\section{Channel shortening when the contact supplies donors at a finite rate}
\label{app:supply}

Donors that diffuse from two contacts into a long channel shorten it by $4\sqrt{Dt}\,\operatorname{erfc}^{-1}(N_c/N_0)$, provided that each contact holds the donor density at its edge at $N_0$ from the first instant. This appendix replaces that assumption by a contact that exchanges donors with the channel at a finite rate, described by a transfer velocity $k$. The first correction reduces the shortening by $2D/k$, a length independent of both the time and the threshold density. We derive this term and the two that follow it, prove that it bounds the full correction, and evaluate it for a model of oxygen vacancies in In--Ga--Zn oxide beside Ti.

\subsection{Premises and the uncorrected result}

Let $x$ be the distance from a stationary contact edge into the channel, and let the donor density $N(x,t)$ be uniform over the channel cross-section. The channel contains no donors at $t=0$. Donors move by diffusion with a constant diffusivity $D$, without drift or trapping, and are neither created nor destroyed inside the channel. The channel is long in the sense that each of the two identical contacts is treated as the boundary of its own half-line. These premises are kept throughout. For the reduced density $u=N/N_0$ they give
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2},
\qquad u(x,0)=0,\qquad u(x\to\infty,t)=0 .
\label{eq:diffusion}
\end{equation}
Material in which $N$ exceeds a threshold $N_c$, with $0<N_c<N_0$, is counted as part of the contact. If the density falls through the threshold at the front position $x_c$, the two contacts together shorten the channel by $2x_c$. We use the abbreviations
\begin{equation}
\lambda=2\sqrt{Dt},\qquad \xi=\frac{x}{\lambda},\qquad
r=\frac{N_c}{N_0},\qquad \eta=\operatorname{erfc}^{-1}r ,
\label{eq:notation}
\end{equation}
where $\operatorname{erfc}^{-1}$ is the inverse of the complementary error function. Since $0<r<1$, the number $\eta$ is positive.

The assumption under study is the boundary condition that completes Eq.~\eqref{eq:diffusion}, namely $u(0,t)=1$ for $t>0$. It contains no length and no time, so the solution is a function of the single variable $\xi$:
\begin{equation}
u_0(x,t)=\operatorname{erfc}\xi .
\label{eq:u0}
\end{equation}
Setting $u_0=r$ places the front at $x_c=\lambda\eta$, and the shortening is
\begin{equation}
\Delta L_0=2\lambda\eta=4\sqrt{Dt}\,\operatorname{erfc}^{-1}\!\left(\frac{N_c}{N_0}\right).
\label{eq:L0}
\end{equation}
To maintain the profile of Eq.~\eqref{eq:u0}, the contact has to deliver the flux
\begin{equation}
J_0=-DN_0\left.\frac{\partial u_0}{\partial x}\right|_{x=0}
=N_0\sqrt{\frac{D}{\pi t}} ,
\label{eq:J0}
\end{equation}
which diverges as $t\to0$. A contact that can deliver only a bounded flux therefore violates the assumed boundary condition at early times.

\subsection{A contact with first-order kinetics}

Let the interface create donors at the constant rate $kN_0$ per unit area and remove them at the rate $kN(0,t)$, with a constant velocity $k>0$. The density $N_0$ now denotes the value at which creation and removal balance. The interface stores no donors, so the net rate equals the diffusive flux into the channel:
\begin{equation}
-D\left.\frac{\partial N}{\partial x}\right|_{x=0}=k\,[N_0-N(0,t)] .
\label{eq:kinetics}
\end{equation}
In terms of the reduced density this reads
\begin{equation}
u-\ell\,\frac{\partial u}{\partial x}=1\quad\text{at }x=0,
\qquad \ell=\frac{D}{k} .
\label{eq:robin}
\end{equation}
The problem has acquired a length $\ell$, and with it a dimensionless parameter
\begin{equation}
\varepsilon=\frac{\ell}{\lambda}=\frac{1}{2k}\sqrt{\frac{D}{t}}
=\frac{\sqrt{\pi}}{2}\,\frac{J_0}{kN_0} .
\label{eq:epsilon}
\end{equation}
The last form shows that $\varepsilon$ compares the flux demanded by the uncorrected profile with the creation rate of the interface. The fixed edge density is recovered as $\varepsilon\to0$, that is, for a fast interface or a long time.

Equation~\eqref{eq:robin} is satisfied if $u-\ell\,\partial u/\partial x$ equals $u_0$ at every $x$, because $u_0=1$ at the edge. The bounded solution of this first-order equation is
\begin{equation}
u(x,t)=\int_0^\infty e^{-s}\,u_0(x+\ell s,t)\,ds
=\int_0^\infty e^{-s}\operatorname{erfc}(\xi+\varepsilon s)\,ds .
\label{eq:average}
\end{equation}
It is a superposition of translated copies of $u_0$, each of which obeys Eq.~\eqref{eq:diffusion} on $x>0$. It therefore solves the diffusion problem with the new boundary condition, and by the maximum principle it is the unique bounded solution. Integrating by parts and completing the square in the remaining Gaussian integral gives
\begin{equation}
u=\operatorname{erfc}\xi
-\exp\!\left(\frac{\xi}{\varepsilon}+\frac{1}{4\varepsilon^2}\right)
\operatorname{erfc}\!\left(\xi+\frac{1}{2\varepsilon}\right).
\label{eq:closed}
\end{equation}

By Eq.~\eqref{eq:average}, $u$ decreases strictly with $x$ and increases strictly with $t$. At the edge it rises from zero towards one as
\begin{equation}
u(0,t)=1-e^{b^2}\operatorname{erfc}b,
\qquad b=\frac{1}{2\varepsilon}=k\sqrt{\frac{t}{D}} .
\label{eq:edge}
\end{equation}
No part of the channel exceeds the threshold before the onset time
\begin{equation}
t_{\mathrm{on}}=b_r^2\,\frac{D}{k^2},
\qquad 1-e^{b_r^2}\operatorname{erfc}b_r=r ,
\label{eq:onset}
\end{equation}
and until then the shortening $\Delta L$ is zero. For $t>t_{\mathrm{on}}$ the equation $u=r$ has one positive root $\xi_c$, and $\Delta L=2\lambda\xi_c$.

\subsection{The first correction}

Write $\langle\cdots\rangle$ for the average over $s$ with the weight $e^{-s}$ of Eq.~\eqref{eq:average}. From $\langle s^n\rangle=n!$ follow the central moments
\begin{equation}
\langle s-1\rangle=0,\qquad
\langle(s-1)^2\rangle=1,\qquad
\langle(s-1)^3\rangle=2 .
\label{eq:moments}
\end{equation}
The front is defined by $\langle\operatorname{erfc}(\xi_c+\varepsilon s)\rangle=r$. Every derivative of $\operatorname{erfc}$ is bounded on the real line, and the first derivative does not vanish at $\eta$. By the implicit function theorem, $\xi_c$ is then a smooth function of $\varepsilon$ near zero at fixed $r$, with $\xi_c=\eta$ at $\varepsilon=0$.

Put $\xi_c=\eta-\varepsilon+m$, so that the argument of the error function becomes $\eta+y$ with $y=m+\varepsilon(s-1)$. The Taylor expansion about $\eta$ is
\begin{equation}
\operatorname{erfc}(\eta+y)=r-\frac{2e^{-\eta^2}}{\sqrt{\pi}}
\left[y-\eta y^2+\frac{2\eta^2-1}{3}\,y^3+O(y^4)\right].
\label{eq:taylor}
\end{equation}
At the front the average of the bracket vanishes. With Eq.~\eqref{eq:moments} this condition is
\begin{equation}
m-\eta\,(m^2+\varepsilon^2)
+\frac{2\eta^2-1}{3}\,(m^3+3m\varepsilon^2+2\varepsilon^3)=O(\varepsilon^4).
\label{eq:condition}
\end{equation}
It has no term linear in $\varepsilon$, so $m$ is of second order, and the terms $m^2$, $m\varepsilon^2$ and $m^3$ belong to the remainder. Solving for $m$ gives
\begin{equation}
\xi_c=\eta-\varepsilon+\eta\,\varepsilon^2
-\frac{2}{3}\,(2\eta^2-1)\,\varepsilon^3+O(\varepsilon^4).
\label{eq:xic}
\end{equation}
Multiplication by $2\lambda$ yields the shortening by both contacts:
\begin{equation}
\Delta L=4\eta\sqrt{Dt}-2\ell+\frac{\eta\,\ell^2}{\sqrt{Dt}}
-\frac{(2\eta^2-1)\,\ell^3}{3Dt}+O(\lambda\varepsilon^4).
\label{eq:series}
\end{equation}
We denote by $\Delta L_n$ this series truncated after the term in $\ell^n$. The result with its first correction is
\begin{equation}
\Delta L_1=4\sqrt{Dt}\,\operatorname{erfc}^{-1}\!\left(\frac{N_c}{N_0}\right)-\frac{2D}{k} .
\label{eq:L1}
\end{equation}
In magnitude, the first correction is the fraction $\varepsilon/\eta$ of the leading term, and the second is the fraction $\eta\varepsilon$ of the first.

The threshold drops out of the first correction because, to first order in $\varepsilon$, the average in Eq.~\eqref{eq:average} equals $u_0(x+\ell,t)$. The whole profile is displaced towards the contact by $\ell$, as if the density were held at $N_0$ on a plane a distance $\ell$ behind the edge. The same length governs the number $Q$ of donors that one contact has injected per unit area. Integrating $u-\ell\,\partial u/\partial x=u_0$ over the half-line gives
\begin{equation}
Q=N_0\int_0^\infty u\,dx=\frac{N_0\lambda}{\sqrt{\pi}}-N_0\,\ell\,u(0,t).
\label{eq:dose}
\end{equation}
The first term is the uncorrected dose. As the edge density approaches $N_0$, the missing dose tends to the constant $N_0\ell$, the content of a layer of thickness $\ell$ at the full density.

\subsection{A bound valid at all times}

Equation~\eqref{eq:average} also confines the correction without any expansion. Since $\operatorname{erfc}$ is decreasing, the average lies below $\operatorname{erfc}\xi$. Since $\operatorname{erfc}$ is strictly convex for positive arguments and $\langle s\rangle=1$, Jensen's inequality places the average above $\operatorname{erfc}(\xi+\varepsilon)$. Hence, for $\xi\ge0$,
\begin{equation}
\operatorname{erfc}(\xi+\varepsilon)<u<\operatorname{erfc}\xi .
\label{eq:sandwich}
\end{equation}
At the front $u=\operatorname{erfc}\eta$, so that $\eta-\varepsilon<\xi_c<\eta$. Before the onset, $u(0,t)\le r$ and the left inequality give $\eta<\varepsilon$, which means $\Delta L_0<2\ell$ while $\Delta L=0$. In both cases
\begin{equation}
0<\Delta L_0-\Delta L<\frac{2D}{k} .
\label{eq:bound}
\end{equation}
Under the stated premises, Eq.~\eqref{eq:L0} thus overestimates the shortening and Eq.~\eqref{eq:L1} underestimates it at every $t>0$. The correction, as a fraction of $\Delta L_0$, is smaller than $\varepsilon/\eta$. It stays below a chosen tolerance $p$ if
\begin{equation}
k\sqrt{\frac{t}{D}}\;\ge\;\frac{1}{2\eta p} .
\label{eq:criterion}
\end{equation}

\subsection{Size of the correction for oxygen vacancies beside Ti}

Take a model In--Ga--Zn oxide channel with Ti contacts, in which the mobile donor is the oxygen vacancy. An oxygen atom that passes from the oxide into the metal leaves a vacancy at the edge, and one that returns fills a vacancy; these processes are the two terms on the right of Eq.~\eqref{eq:kinetics}. We assume $D=0.1$~nm$^2$/s and $k=0.05$~nm/s at the annealing temperature, together with $N_0=0.1$~nm$^{-3}$ and $N_c=0.01$~nm$^{-3}$. All four values are assumed, and the numbers that follow are properties of this model. They give $\eta=1.163$ and $\ell=2$~nm, and Eq.~\eqref{eq:onset} gives an onset time of $0.371$~s.

After an anneal of $t=1000$~s the diffusion length is $\lambda=20$~nm and $\varepsilon=0.100$. The edge density has reached $88.9$\% of $N_0$, and the injected dose is $84.2$\% of its uncorrected value. Equation~\eqref{eq:L0} gives $\Delta L_0=46.52$~nm. The first correction subtracts $4.00$~nm, or $8.6$\% of that length. The second-order term restores $0.47$~nm, and the third-order term subtracts $0.045$~nm. The root of Eq.~\eqref{eq:closed} at $u=r$ gives $\Delta L=42.94$~nm, so the full correction is $7.7$\% of $\Delta L_0$.

With a lower assumed threshold, $N_c=0.001$~nm$^{-3}$, the same anneal gives $\Delta L_0=72.86$~nm and $\Delta L=69.46$~nm. The first correction is unchanged in length, and its share falls to $5.5$\% because the front lies farther from the contact.

\begin{table}[ht]
\centering
\caption{Shortening by both contacts in the model, for $N_c/N_0=0.10$. All lengths are in nm. The column $\Delta L$ follows from the root of Eq.~\eqref{eq:closed} at $u=r$.}
\label{tab:supply}
\begin{tabular}{rrrrrrr}
\hline
$t$ (s) & $\varepsilon$ & $\Delta L_0$ & $\Delta L_1$ & $\Delta L_2$ & $\Delta L$ & $\Delta L_0-\Delta L$\\
\hline
$10$ & $1$ & $4.65$ & $0.65$ & $5.30$ & $2.64$ & $2.01$\\
$100$ & $0.316$ & $14.71$ & $10.71$ & $12.18$ & $11.76$ & $2.95$\\
$1000$ & $0.100$ & $46.52$ & $42.52$ & $42.99$ & $42.94$ & $3.58$\\
$10000$ & $0.0316$ & $147.12$ & $143.12$ & $143.27$ & $143.26$ & $3.86$\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:supply} returns to the original threshold and varies the annealing time. The full correction grows from row to row and stays below $2\ell$, while its share of $\Delta L_0$ falls from $43$\% to $2.6$\%. In the first row $\eta\varepsilon>1$, so the second-order term outweighs the first and $\Delta L_2$ exceeds $\Delta L_0$, outside the interval allowed by Eq.~\eqref{eq:bound}. According to Eq.~\eqref{eq:criterion}, a correction below $5$\% is guaranteed for anneals longer than $2960$~s at the assumed $k$, or for $k$ above $0.0860$~nm/s at $t=1000$~s.

The annealing time runs continuously over the range of the table in the figure, which compares the full correction $\Delta L_0-\Delta L$ with its truncated series at fixed $D=0.1$~nm$^2$/s, $k=0.05$~nm/s and $r=0.10$. The full correction rises towards the first-order value $2D/k=4.00$~nm without reaching it. The second-order curve lies below the full correction and the third-order curve above it; both fail at the shortest times, where $\varepsilon$ is of order one, and merge with it as $\varepsilon$ becomes small.

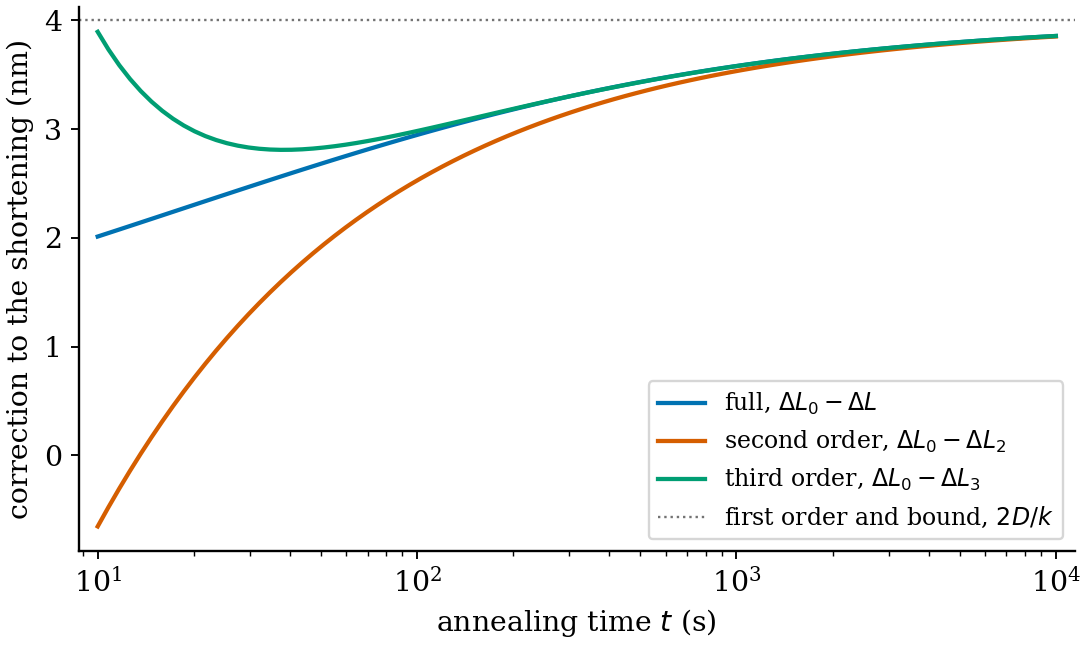

\subsection{Consequence for an inferred diffusivity}

Suppose that $r$ is known and that a diffusivity is inferred from the shortening at a single time by inverting Eq.~\eqref{eq:L0}. By Eq.~\eqref{eq:xic} the apparent value is
\begin{equation}
D_{\mathrm{app}}=\frac{\Delta L^2}{16\eta^2t}
=D\left(\frac{\xi_c}{\eta}\right)^2
=D\left[1-\frac{2\varepsilon}{\eta}+O(\varepsilon^2)\right].
\label{eq:Dapp}
\end{equation}
It lies below $D$, and for the model at $t=1000$~s the computed root gives $D_{\mathrm{app}}/D=0.852$.

Because the first correction is constant in time, it cancels from the difference between two anneals of durations $t_1<t_2$. Draw the straight line through the two points $(\sqrt{t_i},\Delta L(t_i))$, write its slope as $4\eta\sqrt{D_{\mathrm{sl}}}$, and call its intercept $\Delta L_{\mathrm{int}}$. With $\varepsilon_i=\varepsilon(t_i)$, Eq.~\eqref{eq:series} gives
\begin{equation}
D_{\mathrm{sl}}=D\left[1-2\varepsilon_1\varepsilon_2+O(\varepsilon_1^3)\right],
\qquad
\Delta L_{\mathrm{int}}=-2\ell\left[1-\eta(\varepsilon_1+\varepsilon_2)+O(\varepsilon_1^2)\right].
\label{eq:twotimes}
\end{equation}
The last two rows of Table~\ref{tab:supply} yield $D_{\mathrm{sl}}/D=0.995$ and $\Delta L_{\mathrm{int}}=-3.45$~nm. The slope thus determines $D$ with an error of second order, and the negative intercept determines $2D/k$, and hence the transfer velocity, with a relative error of first order.